\section*{Impedance-field noise of a space-charge-limited diode}

\subsection*{Statement}

A trap-free layer of thickness $L$, area $A$ and permittivity $\varepsilon$, into which one contact injects electrons of constant mobility $\mu$, carries at the voltage $V$ the Mott--Gurney current $I$ and has the differential resistance $R$:
\begin{equation}
I=\frac{9\,\varepsilon\mu A V^2}{8L^3},\qquad R=\frac{dV}{dI}=\frac{V}{2I}.
\label{eq:mg}
\end{equation}

\textbf{General result.} If the local noise is diffusion noise that obeys the Einstein relation at the temperature $T$, the open-circuit voltage noise has the low-frequency spectral density
\begin{equation}
S_V(0)=8kTR=4kT\,\frac{V}{I}.
\label{eq:main}
\end{equation}
This is twice the Nyquist value $4kTR$ of a resistor $R$ in equilibrium. Low frequency means $\theta=\omega\tau\ll1$, where $\omega$ is the angular frequency and $\tau$ the transit time of the electrons. For arbitrary $\theta$ the noise is tied to the small-signal impedance $Z$ by
\begin{equation}
S_V(\omega)=8kT\,\mathrm{Re}\,Z(\omega)=8kTR\;\frac{6(\theta-\sin\theta)}{\theta^3}.
\label{eq:freq}
\end{equation}

\textbf{Smallest model.} Let the field fluctuation be restricted to the single profile $1-\sqrt{x/L}$, with $x$ the distance from the injecting contact, and let the transport equation be projected on the same profile. The diode then becomes the resistance $R$ in parallel with a capacitance $\tfrac32C_0$, where $C_0=\varepsilon A/L$, and with a white noise current generator of density $8kT/R$. This model with one basis function reproduces Eq.~\eqref{eq:main} exactly. A model with the two basis functions $1$ and $\sqrt{x/L}$ reproduces in addition the static field response and the low-frequency capacitance $\tfrac34C_0$ of the full diode.

\subsection*{Premises and conventions}

The cathode lies at $x=0$ and the anode at $x=L$. The elementary charge is $q$, the Boltzmann constant is $k$ and the electron density is $n$. The field $E$ and the current are counted positive from anode to cathode, and $V$ is the potential of the anode relative to the cathode, so that all three are positive when electrons drift toward $+x$. Fluctuations vary as $e^{j\omega t}$, and spectral densities are one-sided and per unit frequency $f=\omega/2\pi$. The results hold under the following premises.

\begin{enumerate}
\item The layer is planar and all quantities depend on $x$ and $t$. The injected electrons form the whole space charge: there are no traps, dopants or holes.
\item The mobility, the permittivity and the temperature are constant. The deterministic part of the particle current is the drift current; the term proportional to the density gradient is omitted.
\item The cathode is an ohmic injecting contact, in the sense that $E^2=0$ at $x=0$ at every instant. The anode takes up the arriving electrons and imposes no condition on the field. The contacts add neither resistance nor noise.
\item The random motion of the electrons adds a current $\eta(x,t)$ of zero mean through each cross-section. It is white and uncorrelated between different planes, with the cross-spectral density
\begin{equation}
S_\eta(x,x')=4q^2D\,n_0(x)\,A\,\delta(x-x'),\qquad D=\frac{\mu kT}{q},
\label{eq:source}
\end{equation}
where $n_0$ is the steady electron density.
\item Fluctuations are treated to first order. The open-circuit noise is the voltage noise at fixed terminal current.
\end{enumerate}

The normalisation of Eq.~\eqref{eq:source} is that of the Nyquist formula. A uniform neutral resistor $R_u=L/(q\mu n_0A)$ develops, in the limit $\omega\to0$, the open-circuit voltage $-(R_u/L)\int_0^L\eta\,dx$, whose density is $(R_u/L)^2\,4q^2Dn_0AL=4kTR_u$.

By Gauss's law and charge conservation, the sum of particle current and displacement current is independent of $x$ and equals the terminal current. With $\delta I$ and $\delta V$ the terminal fluctuations, the equations of the diode are
\begin{equation}
\varepsilon\frac{\partial E}{\partial x}=qn,\qquad
I+\delta I=q\mu nEA+\varepsilon A\frac{\partial E}{\partial t}+\eta,\qquad
V+\delta V=\int_0^L E\,dx .
\label{eq:transport}
\end{equation}

\subsection*{Proof of the general result}

\paragraph{Steady state.} Elimination of $n$ turns the drift term of Eq.~\eqref{eq:transport} into $\tfrac12\varepsilon\mu A\,\partial(E^2)/\partial x$. In the steady state $E^2$ therefore grows linearly from zero at the cathode. With the coordinate $s=\sqrt{x/L}$,
\begin{equation}
E_0=E_Ls,\qquad n_0=\frac{n_L}{s},\qquad
E_L^2=\frac{2IL}{\varepsilon\mu A},\qquad n_L=\frac{\varepsilon E_L}{2qL}.
\label{eq:steady}
\end{equation}
Integration of the field gives $V=\tfrac23E_LL$, and with it Eq.~\eqref{eq:mg}. The transit time and its relation to the differential resistance are
\begin{equation}
\tau=\int_0^L\frac{dx}{\mu E_0}=\frac{2L}{\mu E_L}=\frac{4L^2}{3\mu V},\qquad R=\frac{\tau}{3C_0}.
\label{eq:tau}
\end{equation}
The injected charge between the cathode and the plane $x$ has the magnitude $\varepsilon AE_Ls$, so equal intervals of $s$ hold equal numbers of electrons.

\paragraph{Linearised equation.} To first order in $\delta E=E-E_0$, Eq.~\eqref{eq:transport} reads
\begin{equation}
\delta I=\varepsilon\mu A\,\frac{d(E_0\,\delta E)}{dx}+j\omega\varepsilon A\,\delta E+\eta ,
\label{eq:linear}
\end{equation}
and the cathode condition becomes $E_0\,\delta E\to0$ for $x\to0$. Define
\begin{equation}
u=\frac{\varepsilon A}{\tau}\,\delta E,\qquad \xi=s\,\eta,\qquad p=j\theta ,
\end{equation}
where $u$ and $\xi$ have the dimension of a current. Multiplying Eq.~\eqref{eq:linear} by $s$, and using $dx=2Ls\,ds$ and Eq.~\eqref{eq:tau}, gives
\begin{equation}
(su)'+p\,su=s\,\delta I-\xi,\qquad \delta V=6R\int_0^1 su\,ds .
\label{eq:reduced}
\end{equation}
The prime denotes $d/ds$, and $su\to0$ for $s\to0$.

The source transforms with $\delta(x-x')=\delta(s-s')/(2Ls)$, where $s'$ belongs to the plane $x'$. The factor $s^2$ from the definition of $\xi$ cancels the factor $1/s$ of this Jacobian and the factor $1/s$ of $n_0$, which leaves
\begin{equation}
S_\xi(s,s')=\frac{\varepsilon\mu AE_LkT}{L^2}\,\delta(s-s')=\frac{2kT}{3R}\,\delta(s-s').
\label{eq:white}
\end{equation}
The source is thus uniform in $s$.

\paragraph{Impedance field.} Let $z(s)$ solve the adjoint problem
\begin{equation}
-z'+pz=1,\qquad z(1)=0,\qquad\text{so that}\qquad z=\frac{1-e^{-p(1-s)}}{p}.
\label{eq:adjoint}
\end{equation}
Multiply the first of Eqs.~\eqref{eq:reduced} by $z$ and integrate by parts. The boundary term $z\,su$ vanishes at the cathode because $su$ does, and at the anode because $z$ does. The left side becomes $\int_0^1su\,ds$, and hence
\begin{equation}
\delta V=6R\int_0^1z\,(s\,\delta I-\xi)\,ds=\int_0^L\zeta(x)\,(\delta I-\eta)\,dx,\qquad \zeta=\frac{3R}{L}\,z .
\label{eq:response}
\end{equation}
The function $\zeta$ is the impedance field: at fixed terminal current, a source current $\eta$ in a slice $dx$ produces the terminal voltage $-\zeta\eta\,dx$. The coefficient of $\delta I$ is the impedance, and the terms in $\xi$ give the open-circuit noise through Eq.~\eqref{eq:white}:
\begin{equation}
Z=6R\int_0^1sz\,ds,\qquad S_V=24kTR\int_0^1|z|^2\,ds .
\label{eq:ZS}
\end{equation}

\paragraph{Low frequency.} For $p\to0$ the solution of Eq.~\eqref{eq:adjoint} is $z=1-s$, so that
\begin{equation}
\zeta(x)=\frac{3R}{L}\left(1-\sqrt{\frac{x}{L}}\right).
\end{equation}
The two integrals in Eq.~\eqref{eq:ZS} are then $\tfrac16$ and $\tfrac13$. They give $Z(0)=R$, in agreement with Eq.~\eqref{eq:mg}, and $S_V(0)=8kTR$, which proves Eq.~\eqref{eq:main}.

An interval $ds$ contributes $24kTR\,(1-s)^2ds$ to the noise. The quarter of the layer next to the cathode, $s<\tfrac12$, therefore supplies $\tfrac78$ of the total. Regarded as an ordinary resistor, the same interval would have the resistance $dx/(q\mu n_0A)=6Rs^2ds$ and the Nyquist noise $24kTR\,s^2ds$. The two distributions are mirror images under $s\to1-s$. Their totals agree, which accounts for the form $4kTV/I$, although they weight opposite ends of the layer.

\paragraph{Arbitrary frequency.} Multiply the differential equation in Eq.~\eqref{eq:adjoint} by $z^*$ and take the real part. Since $p$ is imaginary, the result is $-\tfrac12(|z|^2)'=\mathrm{Re}\,z$. Multiplication by $s$ and integration by parts, with $z(1)=0$, give
\begin{equation}
\int_0^1|z|^2\,ds=2\,\mathrm{Re}\int_0^1sz\,ds .
\label{eq:two}
\end{equation}
Inserted in Eq.~\eqref{eq:ZS}, this is $S_V=8kT\,\mathrm{Re}\,Z$. The impedance itself is
\begin{equation}
Z=\frac{6R}{p^3}\left(1-p+\frac{p^2}{2}-e^{-p}\right)=R\left(1-\frac p4+\frac{p^2}{20}-\dots\right).
\label{eq:Z}
\end{equation}
Its real part at $p=j\theta$ is $6R(\theta-\sin\theta)/\theta^3$, which completes the proof of Eq.~\eqref{eq:freq}.

The term linear in $p$ gives $1/Z=1/R+j\omega C+O(\omega^2)$ with $C=\tau/(4R)=\tfrac34C_0$. Setting $\delta V=0$ in Eq.~\eqref{eq:response} gives the short-circuit current noise $S_I=S_V/|Z|^2$, whose low-frequency value is $8kT/R$.

\subsection*{Models with a finite number of basis functions}

Choose $N$ real, linearly independent functions $\phi_m(s)$ that are continuously differentiable on $0\le s\le1$, and put $u=\sum_m a_m\phi_m$. The cathode condition $su\to0$ is then met for any amplitudes $a_m$. The model is defined by Galerkin projection: the first of Eqs.~\eqref{eq:reduced} is multiplied by each $\phi_m$ and integrated over $s$. In matrix form,
\begin{equation}
(K+pM)\,a=b\,\delta I-\hat\xi,\qquad \delta V=6R\,b^{\mathsf T}a ,
\label{eq:galerkin}
\end{equation}
with
\begin{equation}
\begin{aligned}
K_{mn}&=\int_0^1\phi_m\,(s\phi_n)'\,ds, & M_{mn}&=\int_0^1s\,\phi_m\phi_n\,ds,\\
b_m&=\int_0^1s\,\phi_m\,ds, & G_{mn}&=\int_0^1\phi_m\phi_n\,ds .
\end{aligned}
\label{eq:matrices}
\end{equation}
By Eq.~\eqref{eq:white}, the projected sources $\hat\xi_m=\int_0^1\phi_m\xi\,ds$ have the cross-spectral matrix $(2kT/3R)\,G$. Integration by parts gives
\begin{equation}
K_{mn}+K_{nm}=G_{mn}+\phi_m(1)\,\phi_n(1).
\label{eq:sym}
\end{equation}
The Hermitian part of $K+pM$ is therefore positive definite for imaginary $p$, and the model has a unique solution at each frequency.

Let the vector $c$ solve $(K+pM)^{\mathsf T}c=b$. Then $\delta V=6R\,c^{\mathsf T}(b\,\delta I-\hat\xi)$, which is Eq.~\eqref{eq:response} with $z$ replaced by $z_N=\sum_m c_m\phi_m$. The impedance and the noise of the model are
\begin{equation}
Z_N=6R\,b^{\mathsf T}c,\qquad S_N=24kTR\;c^\dagger Gc .
\label{eq:model}
\end{equation}
Because $M$ is real and symmetric, the real part of $b^{\mathsf T}c$ is $\tfrac12c^\dagger(K+K^{\mathsf T})c$. Equation~\eqref{eq:sym} then gives
\begin{equation}
S_N=8kT\,\mathrm{Re}\,Z_N-24kTR\,|z_N(1)|^2 .
\label{eq:defect}
\end{equation}
A model thus obeys the general relation $S_V=8kT\,\mathrm{Re}\,Z$ if and only if its impedance field vanishes at the anode. Otherwise its noise is smaller than that relation requires.

\subsection*{One basis function}

For $N=1$ the quantities $K$, $M$, $G$ and $b$ are numbers, and $b\neq0$ is required for the mode to couple to the terminals. Elimination of the amplitude from Eq.~\eqref{eq:galerkin} gives
\begin{equation}
\left(\frac1{R_1}+j\omega C_1\right)\delta V=\delta I-\frac{\hat\xi}{b},\qquad
R_1=\frac{6b^2}{K}\,R,\qquad C_1=\frac{M}{2b^2}\,C_0 .
\label{eq:circuit}
\end{equation}
This is the equation of a resistance and a capacitance in parallel with a noise current generator. The generator has the density $4kTG/(KR_1)$, so that, with Eq.~\eqref{eq:sym},
\begin{equation}
S_1(0)=4kTR_1\,\frac GK=8kTR_1\,\frac{G}{G+\phi(1)^2}.
\label{eq:one}
\end{equation}
Three linear profiles give the following values.

\begin{center}
\begin{tabular}{cccccccc}
\hline
$\phi$ & $K$ & $M$ & $G$ & $b$ & $R_1/R$ & $C_1/C_0$ & $S_1(0)/(kTR_1)$\\
\hline
$s$ & $2/3$ & $1/4$ & $1/3$ & $1/3$ & $1$ & $9/8$ & $2$\\
$1$ & $1$ & $1/2$ & $1$ & $1/2$ & $3/2$ & $1$ & $4$\\
$1-s$ & $1/6$ & $1/12$ & $1/3$ & $1/6$ & $1$ & $3/2$ & $8$\\
\hline
\end{tabular}
\end{center}

The profile $s$ has the shape of the static response, since Eq.~\eqref{eq:reduced} with $p=0$ and $\xi=0$ is solved by $u=\tfrac12s\,\delta I$. It gives the resistance of the full diode but one quarter of its noise: here $z_1(1)=\tfrac12$ at zero frequency, and Eq.~\eqref{eq:defect} subtracts $6kTR$ from $8kTR$. The uniform profile gives the Nyquist formula, with a resistance $\tfrac32R$ that is not the diode's.

Among linear profiles, the condition $\phi(1)=0$ selects $1-s$ up to a constant factor. For this profile $\delta V=Ra$, and Eq.~\eqref{eq:circuit} becomes
\begin{equation}
\left(1+\frac{j\omega\tau}{2}\right)\frac{\delta V}{R}=\delta I-6\int_0^1(1-s)\,\xi\,ds .
\label{eq:smallest}
\end{equation}
The last term has the density $6^2\cdot\tfrac13\cdot2kT/(3R)=8kT/R$, and therefore
\begin{equation}
Z_1=\frac{R}{1+j\theta/2},\qquad S_1=\frac{8kTR}{1+\theta^2/4}=8kT\,\mathrm{Re}\,Z_1 .
\label{eq:S1}
\end{equation}
At $\omega=0$, Eq.~\eqref{eq:smallest} coincides with Eq.~\eqref{eq:response} for $z=1-s$. The model and the full diode then have the same voltage fluctuation for every realisation of the source, which proves the statement on the smallest model. Any component of $\xi$ orthogonal to $1-s$ changes the field inside the layer but leaves the low-frequency terminal voltage unchanged.

The agreement does not extend to the reactive part: the capacitance $\tfrac32C_0$ of this model is twice the low-frequency capacitance of the full diode.

\subsection*{Two basis functions}

The static response is proportional to $s$ and the static impedance field to $1-s$. These functions are linearly independent, so a basis that contains both has at least two members. With $\phi_0=1$ and $\phi_1=s$, Eq.~\eqref{eq:matrices} gives
\begin{equation}
K=\begin{pmatrix}1&1\\ \frac12&\frac23\end{pmatrix},\quad
M=\begin{pmatrix}\frac12&\frac13\\ \frac13&\frac14\end{pmatrix},\quad
G=\begin{pmatrix}1&\frac12\\ \frac12&\frac13\end{pmatrix},\quad
b=\begin{pmatrix}\frac12\\ \frac13\end{pmatrix}.
\end{equation}
For $p=0$ and no source, Eq.~\eqref{eq:galerkin} is solved by $a_0=0$ and $a_1=\tfrac12\delta I$, which is the static response of the full diode. The determinant of $K+pM$ is $(12+6p+p^2)/72$, and the transposed system gives
\begin{equation}
z_2(s)=\frac{12(1-s)+p}{12+6p+p^2}.
\end{equation}
At $p=0$ this is $1-s$, so Eq.~\eqref{eq:main} is again reproduced. Equation~\eqref{eq:model} yields
\begin{equation}
Z_2=R\,\frac{12+3p}{12+6p+p^2},\qquad
S_2=8kTR\,\frac{144+3\theta^2}{144+12\theta^2+\theta^4}.
\label{eq:S2}
\end{equation}
The expansion $Z_2=R(1-p/4+p^2/24-\dots)$ agrees with Eq.~\eqref{eq:Z} through first order, so the model has the capacitance $\tfrac34C_0$. At nonzero frequency $z_2(1)=p/(12+6p+p^2)$ differs from zero, and by Eq.~\eqref{eq:defect} the noise $S_2$ falls below $8kT\,\mathrm{Re}\,Z_2$ by a term of order $\theta^2$.

The two models and the general result share the value $8kTR$ at zero frequency and separate at second order in $\theta$:
\begin{equation}
\frac{S_1}{8kTR}=1-\frac{\theta^2}{4}+\dots,\qquad
\frac{S_2}{8kTR}=1-\frac{\theta^2}{16}+\dots,\qquad
\frac{S_V}{8kTR}=1-\frac{\theta^2}{20}+\dots
\end{equation}

\subsection*{Numerical example}

Consider a model of a high-purity 4H-SiC layer with an ohmic injecting cathode and a collecting anode at $T=400$~K, with $L=10\,\mu\mathrm m$, $A=0.01\,\mathrm{mm}^2$ and $V=10$~V. The relative permittivity 10 and the mobility $400\,\mathrm{cm^2/(V\,s)}$ are assumed parameters, and traps and dopants are absent by premise. The values that follow are those of this model.

Equations~\eqref{eq:mg}, \eqref{eq:steady} and \eqref{eq:tau} give $I=3.98$~mA, $R=1.25\,\mathrm{k}\Omega$, $\tau=0.333$~ns and $C_0=88.5$~fF. At the anode the field is $E_L=15$~kV/cm, and the electron density takes its lowest value, $n_L=4.14 \times 10^{13}\,\mathrm{cm}^{-3}$.

The thermally generated density omitted in the first premise is $n_i=N_{\mathrm{eff}}\exp(-E_g/2kT)$ for nondegenerate bands, where $N_{\mathrm{eff}}$ is the geometric mean of the two effective densities of states. The compiled band gap of 4H-SiC is $E_g=3.26$~eV (Deguchi 2016, temperature not stated), and it is taken here to apply at $T$. With an assumed $N_{\mathrm{eff}}=2 \times 10^{19}\,\mathrm{cm}^{-3}$, the ratio $n_i/n_L$ is $1.4 \times 10^{-15}$.

The gradient current omitted in the second premise, evaluated with Eq.~\eqref{eq:steady}, stands to the drift current in the ratio
\begin{equation}
\frac{D\,|dn_0/dx|}{\mu n_0E_0}=\frac{kT}{3qVs^3}.
\end{equation}
This ratio is $0.0011$ at the anode and exceeds unity within $0.11\,\mu\mathrm m$ of the cathode.

Equation~\eqref{eq:main} gives $S_V(0)=55.4\,\mathrm{nV^2/Hz}$, against the Nyquist value $4kTR=27.7\,\mathrm{nV^2/Hz}$. The smallest model, Eq.~\eqref{eq:smallest}, consists of $1.25\,\mathrm{k}\Omega$ in parallel with $133$~fF and a current generator of density $35.2\,\mathrm{pA^2/Hz}$. The low-frequency values of all the models compare with the general result as follows.

\begin{center}
\begin{tabular}{lccc}
\hline
Basis & Resistance (k$\Omega$) & Capacitance (fF) & Noise ($\mathrm{nV^2/Hz}$)\\
\hline
$s$ & 1.25 & 99.6 & 13.9\\
$1$ & 1.88 & 88.5 & 41.6\\
$1-s$ & 1.25 & 133 & 55.4\\
$1$ and $s$ & 1.25 & 66.4 & 55.4\\
full diode & 1.25 & 66.4 & 55.4\\
\hline
\end{tabular}
\end{center}

At nonzero frequency, Eqs.~\eqref{eq:S1}, \eqref{eq:S2} and \eqref{eq:freq} give the following densities in $\mathrm{nV^2/Hz}$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$f$ (GHz) & $\theta$ & $S_1$, basis $1-s$ & $S_2$, basis $1$ and $s$ & $S_V$, full diode\\
\hline
0.1 & 0.209 & 54.84 & 55.29 & 55.32\\
0.5 & 1.05 & 43.51 & 51.57 & 52.48\\
1 & 2.09 & 26.44 & 40.36 & 44.48\\
2 & 4.19 & 10.29 & 16.46 & 22.88\\
\hline
\end{tabular}
\end{center}

At each listed frequency the two-function value lies between the one-function value and the general result. The noise of the one-function model falls to half of $8kTR$ at $\theta=2$, or $f=0.955$~GHz, and that of the full diode does so at $\theta=3.71$, or $f=1.77$~GHz.

Compared with the noise $S_V$ of the full diode, the model densities $S_1$ and $S_2$ fall off too early, as the figure shows against frequency for $T=400$~K, $R=1.25\,\mathrm{k}\Omega$ and $\tau=0.333$~ns. All three curves start from $8kTR=55.4\,\mathrm{nV^2/Hz}$, but the two-function model stays close to the general result up to a higher frequency than the one-function model. The horizontal line is the Nyquist value $4kTR$, and the vertical lines mark the two frequencies at which $S_1$ and $S_V$ cross it.

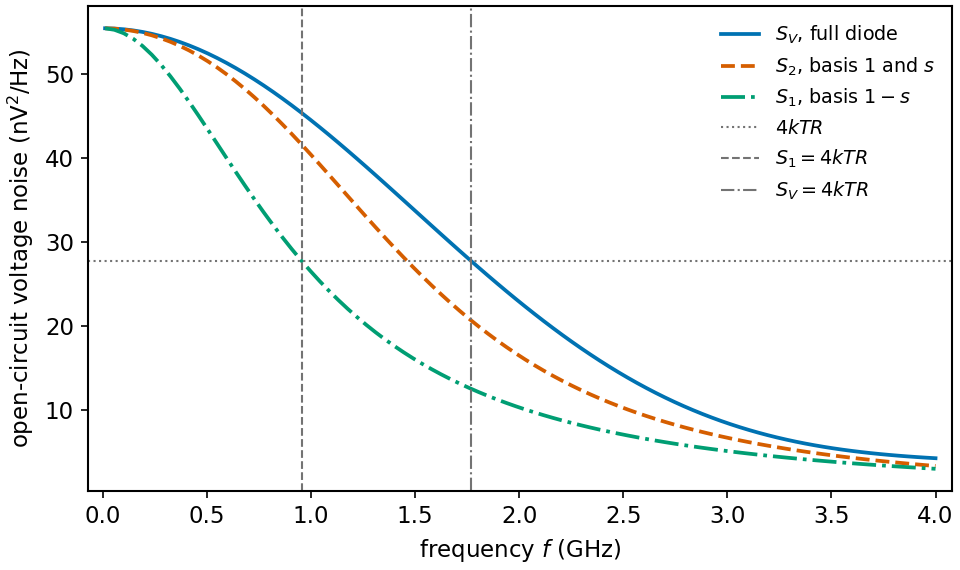

